\section*{Spin-valley Kondo scale of an open Si/SiGe dot near a valley-splitting minimum}

\subsection*{1. Model and conventions}

I take one electron on the dot, with spin \(\sigma=\uparrow,\downarrow\) and valley eigenstates \(v=0,1\). The flavour \(\mu=(\sigma,v)\) takes four values. The dot energies, measured from the lower valley doublet, are \(E_\mu=0\) for \(v=0\) and \(E_\mu=E_v\) for \(v=1\). There is no magnetic field and no spin-orbit coupling.

The leads are degenerate in spin and valley, with a constant density of states \(\nu\) per flavour. The tunnel amplitude \(V\) is the same for both valleys and does not mix them, so it is a multiple of the identity in valley space. A rotation of the lead valley basis then matches it to the dot eigenbasis, whatever the phase of the dot's valley coupling. Flavour is therefore conserved in tunnelling.

Let \(U\) be the cost of adding a second electron, the same for every pair of flavours, and let the dot level sit at \(-U/2\) relative to the lead Fermi energy. I eliminate the empty and doubly occupied states to second order in \(V\), neglecting lead energies and \(E_v\) against \(U/2\). Each of the two virtual paths contributes \(V^2/(U/2)\) to a flavour swap:
\begin{equation}
H_J=J\sum_{kk'\mu\mu'}c^\dagger_{k\mu}c_{k'\mu'}\,|\mu'\rangle\langle\mu|,
\qquad J=\frac{4V^2}{U}.
\label{swap}
\end{equation}
I omit the flavour-independent potential that accompanies it. With \(\Gamma=2\pi\nu V^2\), the dimensionless coupling is
\begin{equation}
g=\nu J=\frac{2\Gamma}{\pi U}.
\label{g}
\end{equation}
The filled part of the lead band has width \(D\), and I set \(D=U/2\) for the dot.

\subsection*{2. Dimensional analysis}

The swap model contains two energies, \(D\) and \(E_v\), and one pure number, \(g\). Any Kondo temperature built from them has the form
\begin{equation}
\frac{k_BT_K}{D}=\Phi\!\left(g,\frac{E_v}{D}\right).
\end{equation}
If \(D\) and \(g\) enter through a single low-energy scale \(t_4=k_BT_4\), this reduces to
\begin{equation}
\frac{T_K}{T_4}=f(y),\qquad y=\frac{E_v}{k_BT_4},\qquad f(0)=1.
\end{equation}
I need a calculation to show when the reduction holds and what \(f\) is.

\subsection*{3. Binding energy in the one-hole space}

I use the trial state
\begin{equation}
|\Psi\rangle=\sum_{q\mu}b_{q\mu}\,|\mu\rangle\,c_{q\mu}|F\rangle,
\end{equation}
where \(|F\rangle\) is the filled Fermi sea and a hole in level \(q\) costs \(\xi_q\), with \(0<\xi_q<D\). The swap refills one hole and opens another. Since \(c^\dagger_{q\mu}c_{q'\mu'}c_{q\mu}|F\rangle=-c_{q'\mu'}|F\rangle\) for distinct lead states, its matrix element is \(-J\). The diagonal elements also equal \(-J\), after a constant common to the whole space is removed. The Hamiltonian in this space is thus a diagonal matrix of \(E_\mu+\xi_q\) minus \(J\) times the matrix of ones.

Let the lowest energy be \(-t\). Then \((E_\mu+\xi_q+t)\,b_{q\mu}=J\sum b\), and summing over \(q\) and \(\mu\) gives
\begin{equation}
\frac1g=\sum_\mu\int_0^D\frac{d\xi}{\xi+t+E_\mu}
=2\ln\frac{D+t}{t}+2\ln\frac{D+t+E_v}{t+E_v}.
\label{gap}
\end{equation}
The right side falls monotonically from infinity to zero as \(t\) grows, so there is one positive root. My convention for the Kondo temperature is \(k_BT_K=t\), the binding energy in this trial space.

With \(R=e^{1/(2g)}\), equation (\ref{gap}) is a quadratic in \(t\). Its positive root is
\begin{equation}
t=\frac{D}{R-1}-\frac{E_v}{2}+\sqrt{\frac{E_v^2}{4}+\frac{R\,D^2}{(R-1)^2}}.
\label{full}
\end{equation}

\subsection*{4. The scaling function}

I define
\begin{equation}
t_4=k_BT_4=D\,e^{-1/(4g)}.
\label{t4}
\end{equation}
Then \(R=(D/t_4)^2\). I let \(D/t_4\to\infty\) at fixed \(t_4\) and \(E_v\). Equation (\ref{full}) becomes
\begin{equation}
t\,(t+E_v)=t_4^2,
\qquad
f(y)=\sqrt{1+\frac{y^2}{4}}-\frac y2 .
\label{f}
\end{equation}
This is the reduction to one variable anticipated in section 2. The first correction at finite \(D\) and fixed \(y\) is additive and independent of the valley splitting:
\begin{equation}
t=t_4f(y)+\frac{t_4^2}{D}+O\!\left(\frac{t_4^3}{D^2}\right).
\label{band}
\end{equation}

\subsection*{5. Leading logarithms: the same answer from scaling}

I remove a slice \(dD\) from the far edge of the band in (\ref{gap}) and adjust \(g\) so that \(t\) stays fixed. This gives
\begin{equation}
\frac{dg}{d\ln D}=-g^2\left[\frac{2D}{D+t}+\frac{2D}{D+t+E_v}\right].
\label{flow}
\end{equation}
The bracket counts the active flavours. It tends to 4 for \(D\gg E_v,t\) and to 2 for \(t\ll D\ll E_v\). The upper doublet contributes half of its full value when the running cutoff equals \(E_v+t\).

For \(t\ll E_v\ll D\) the leading-log version replaces the bracket by a step at \(E_v\). Above the step,
\begin{equation}
\frac1{g(E_v)}=\frac1g-4\ln\frac{D}{E_v}=4\ln\frac{E_v}{t_4}.
\end{equation}
Below it two flavours remain, and the coupling diverges at
\begin{equation}
t_2=E_v\,e^{-1/[2g(E_v)]}=\frac{t_4^2}{E_v},
\qquad\text{that is}\qquad
T_2=\frac{k_BT_4^2}{E_v}.
\label{t2}
\end{equation}
The square arises because the coefficient of the logarithm drops from 4 to 2. The prefactor depends on the convention: if every Kondo temperature is redefined as \(T'=aT\), then \(T_2'=k_BT_4'^2/(aE_v)\). The power of \(T_4\) and the power of \(E_v\) are unchanged.

\subsection*{6. Small and large valley splitting}

\paragraph{Small splitting, \(E_v\ll k_BT_4\).} Expanding (\ref{f}),
\begin{equation}
k_BT_K=k_BT_4-\frac{E_v}{2}+\frac{E_v^2}{8k_BT_4}+\dots
\label{small}
\end{equation}
The linear term has a direct meaning. By the Hellmann--Feynman theorem, \(-dt/dE_v\) is the weight \(P_1\) of the upper valley in the bound state:
\begin{equation}
P_1=\frac12\left[1-\frac{E_v}{\sqrt{E_v^2+4t_4^2}}\right].
\label{p1}
\end{equation}
At zero splitting the two valleys share the state equally, so each unit of \(E_v\) costs half a unit of binding.

\paragraph{Large splitting, \(k_BT_4\ll E_v\ll D\).} In the wide-band limit (\ref{f})
\begin{equation}
k_BT_K=\frac{(k_BT_4)^2}{E_v}-\frac{(k_BT_4)^4}{E_v^3}+\dots,
\qquad P_1\simeq\left(\frac{k_BT_4}{E_v}\right)^2 .
\label{large}
\end{equation}
The leading term is (\ref{t2}). The upper valley is almost empty in the bound state, yet it still sets the Kondo temperature, because it strengthened the coupling at energies above \(E_v\).

\paragraph{Where the crossover lies.} The asymptotes \(f=1\) and \(f=1/y\) meet at \(y=1\). The logarithmic slope is
\begin{equation}
-\frac{d\ln f}{d\ln y}=\frac{y/2}{\sqrt{1+y^2/4}},
\label{slope}
\end{equation}
which reaches half its final value at \(y=2/\sqrt3\), where \(f=1/\sqrt3\). Half of the fourfold Kondo temperature is lost at \(y=3/2\).

From \(f(f+y)=1\), the large-splitting form \(1/y\) exceeds \(f\) by the relative amount \(f/y\). For this excess to be below \(\delta\) I need
\begin{equation}
y>\frac{1}{\sqrt{\delta(1+\delta)}} .
\end{equation}
A tolerance of 10 per cent requires \(y\) above 3.02.

\subsection*{7. Where the enhancement ends}

Equation (\ref{full}) also covers \(E_v\gg D\) at fixed \(g\). This is a limit of the swap model itself, because the expression (\ref{g}) for \(g\) used \(E_v\ll U/2\). I find
\begin{equation}
t\to t_\infty\left[1+\frac{R}{R-1}\frac{D}{E_v}+\dots\right],
\qquad t_\infty=\frac{D}{R-1}.
\end{equation}
The floor \(t_\infty\) is the binding energy of a spin doublet that never had a second valley. The total enhancement available from the valley is
\begin{equation}
\frac{t(E_v=0)}{t_\infty}=\sqrt R+1=e^{1/(4g)}+1 .
\end{equation}
There are thus two crossovers. The loss sets in at \(E_v\sim k_BT_4\) and is complete only when \(E_v\gg D\). Between them \(T_K\) falls as \(1/E_v\).

\subsection*{8. Tunnel width, addition energy and temperature}

\paragraph{Tunnel width.} Equations (\ref{g}) and (\ref{t4}) with \(D=U/2\) give
\begin{equation}
k_BT_4=\frac U2\exp\!\left(-\frac{\pi U}{8\Gamma}\right).
\label{t4dot}
\end{equation}
At fixed \(E_v\) and \(U\),
\begin{equation}
\frac{d\ln T_K}{d\ln\Gamma}=\frac1{4g}\left[1+\frac{y/2}{\sqrt{1+y^2/4}}\right].
\end{equation}
At a given \(g\), the sensitivity is twice as large in the spin-only regime as in the fourfold regime. The two regimes meet near \(k_BT_4=E_v\), which for \(E_v<U/2\) means
\begin{equation}
\Gamma_*=\frac{\pi U}{8\ln(U/2E_v)} .
\label{gstar}
\end{equation}
A wider tunnel coupling therefore restores the valley contribution at a given splitting.

\paragraph{Addition energy.} At fixed \(\Gamma\), \(d\ln T_4/d\ln U=1-1/(4g)\). For \(g<1/4\) a larger \(U\) lowers \(T_4\), and so raises \(y\) at fixed \(E_v\).

\paragraph{Temperature.} I stop the flow at a cutoff \(k_BT\). For \(k_BT\gg E_v,t\) the running coupling obeys \(1/g(T)=4\ln(T/T_4)\). For \(k_BT_K\ll k_BT\ll E_v\) it obeys \(1/g(T)=2\ln(T/T_K)\). With (\ref{t2}) the two forms agree at \(k_BT=E_v\). For \(E_v\gg k_BT_4\), the slope of \(1/g(T)\) against \(\ln T\) thus changes from 4 to 2 on cooling, before the strong-coupling scale is reached.

\subsection*{9. The step-induced minimum}

Let the intervalley coupling be \(\Delta_0\) on one terrace and \(\Delta_0e^{i\varphi}\) on the other. In the basis of the two bulk valleys the coupling matrix is off-diagonal, so its eigenvalues are \(\pm|\Delta|\) and \(E_v=2|\Delta|\). If a fraction \(p\) of the dot density lies on the second terrace, \(\Delta=\Delta_0[(1-p)+pe^{i\varphi}]\).

For a Gaussian density of rms width \(s\) normal to a straight step, centred a distance \(x\) from it, \((1-2p)^2=\mathrm{erf}^2(x/\sqrt2s)\). With \(E_f=2|\Delta_0|\) this gives
\begin{equation}
E_v(x)=E_f\sqrt{\cos^2\frac\varphi2+\sin^2\frac\varphi2\;
\mathrm{erf}^2\!\left(\frac{x}{\sqrt2\,s}\right)} .
\label{step}
\end{equation}
The minimum lies at \(x=0\), where \(E_v=E_f|\cos(\varphi/2)|\). For \(\varphi\neq\pi\) the splitting first rises quadratically,
\begin{equation}
E_v(x)\simeq E_v(0)\left[1+\tan^2\!\frac\varphi2\,\frac{x^2}{\pi s^2}\right],
\label{quadx}
\end{equation}
and for \(|x|\gg s\) it approaches \(E_f\) as \(E_f[1-\sin^2(\varphi/2)\,\mathrm{erfc}(|x|/\sqrt2s)]\). At \(\varphi=\pi\) the minimum is zero and the dot recovers the full fourfold scale there.

\subsection*{10. Numbers}

I evaluate a model Si/SiGe dot. All its parameters are assumed: \(U=\) 6 meV, \(\Gamma=\) 0.6 meV, \(E_f=\) 0.3 meV, \(\varphi=\) 2.9 rad and \(s=\) 12 nm. The temperature is given as 0.3 K. The results belong to this model.

The coupling is \(g=\) 0.0637, and (\ref{t4dot}) gives \(k_BT_4=\) 0.0591 meV, or \(T_4=\) 0.686 K. The table compares the dot centred on the step with the same dot far from it. ``Wide band'' refers to (\ref{f}), ``finite band'' to (\ref{full}).

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & on the step & far from it\\
\hline
\(E_v\) (meV) & 0.0362 & 0.3\\
\(y=E_v/k_BT_4\) & 0.612 & 5.08\\
\(T_K\), wide band (K) & 0.508 & 0.130\\
\(T_K\), finite band (K) & 0.521 & 0.144\\
\(k_BT_4^2/E_v\) (K) & 1.12 & 0.135\\
Upper-valley weight \(P_1\) & 0.354 & 0.0348\\
\hline
\end{tabular}
\end{center}

On the step \(y<1\), so the dot is on the fourfold side of the crossover. The formula \(k_BT_4^2/E_v\) then exceeds \(T_4\) itself and cannot be used. Far from the step \(y\) lies above the threshold of section 6, and the same formula agrees with the wide-band result within the stated tolerance.

The finite-band shift \(t_4^2/D\) corresponds to 0.0135 K in both columns. The floor \(t_\infty/k_B\) is 0.0135 K, and the full valley enhancement at \(E_v=0\) is a factor 51.8.

The given temperature lies below the finite-band \(T_K\) on the step and above it far from the step. Moving the dot off the minimum therefore takes it across its own Kondo temperature without any change in \(\Gamma\).

The displacement needed is set by (\ref{step}). The wide-band \(T_K\) equals \(T_4/2\) when \(E_v=\frac32k_BT_4\), which occurs at \(|x|=\) 4.17 nm.

The crossover width (\ref{gstar}) is \(\Gamma_*=\) 0.533 meV on the step and 1.02 meV far from it. The assumed \(\Gamma\) lies between the two, which restates in terms of the tunnel barrier why the same dot is fourfold in one place and nearly spin-only in the other.

The minimum must also be deep enough. Writing \(\varphi=\pi-\eta\), the condition \(E_v(0)<k_BT_4\) becomes
\begin{equation}
|\eta|<2\arcsin\frac{k_BT_4}{E_f},
\end{equation}
for \(k_BT_4<E_f\). Here the bound is 0.397 rad, while the assumed phase gives \(\eta=\) 0.242 rad.

\subsection*{11. Summary of regimes}

For \(t_4\ll D\):
\begin{equation}
k_BT_K\simeq
\begin{cases}
k_BT_4-E_v/2, & E_v\ll k_BT_4,\\[2pt]
(k_BT_4)^2/E_v, & k_BT_4\ll E_v\ll D,\\[2pt]
(k_BT_4)^2/D, & E_v\gg D\ \text{at fixed } g.
\end{cases}
\end{equation}
The last line follows from \(t_\infty=D/(R-1)\) with \(R=(D/t_4)^2\gg1\). The second line is the loss of spin-valley enhancement: the Kondo temperature falls inversely with the valley splitting, from a fourfold value fixed by the tunnel coupling.

At what valley splitting does the loss of Kondo temperature set in, and where does it end? The plot shows \(T_K\) against \(E_v\) from (\ref{full}) (finite band) and (\ref{f}) (wide band), for the swap model with \(U=\) 6 meV and \(\Gamma=\) 0.6 meV, and hence \(g\), held fixed. Both curves bend downwards around \(E_v=k_BT_4\), but the finite-band curve levels off towards the floor \(t_\infty/k_B\) beyond \(E_v=D\), while the wide-band curve keeps falling as \(1/E_v\).

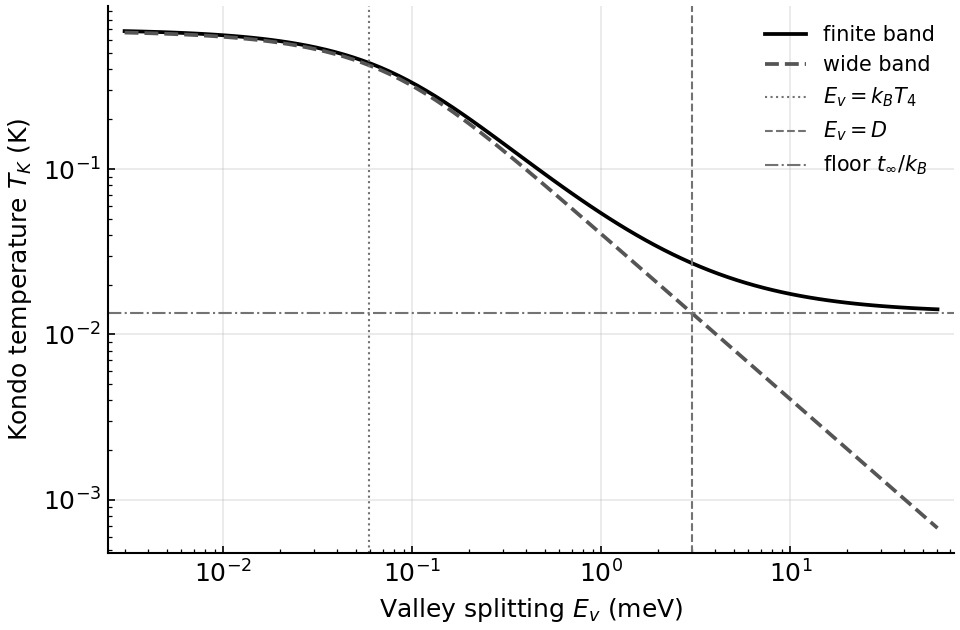

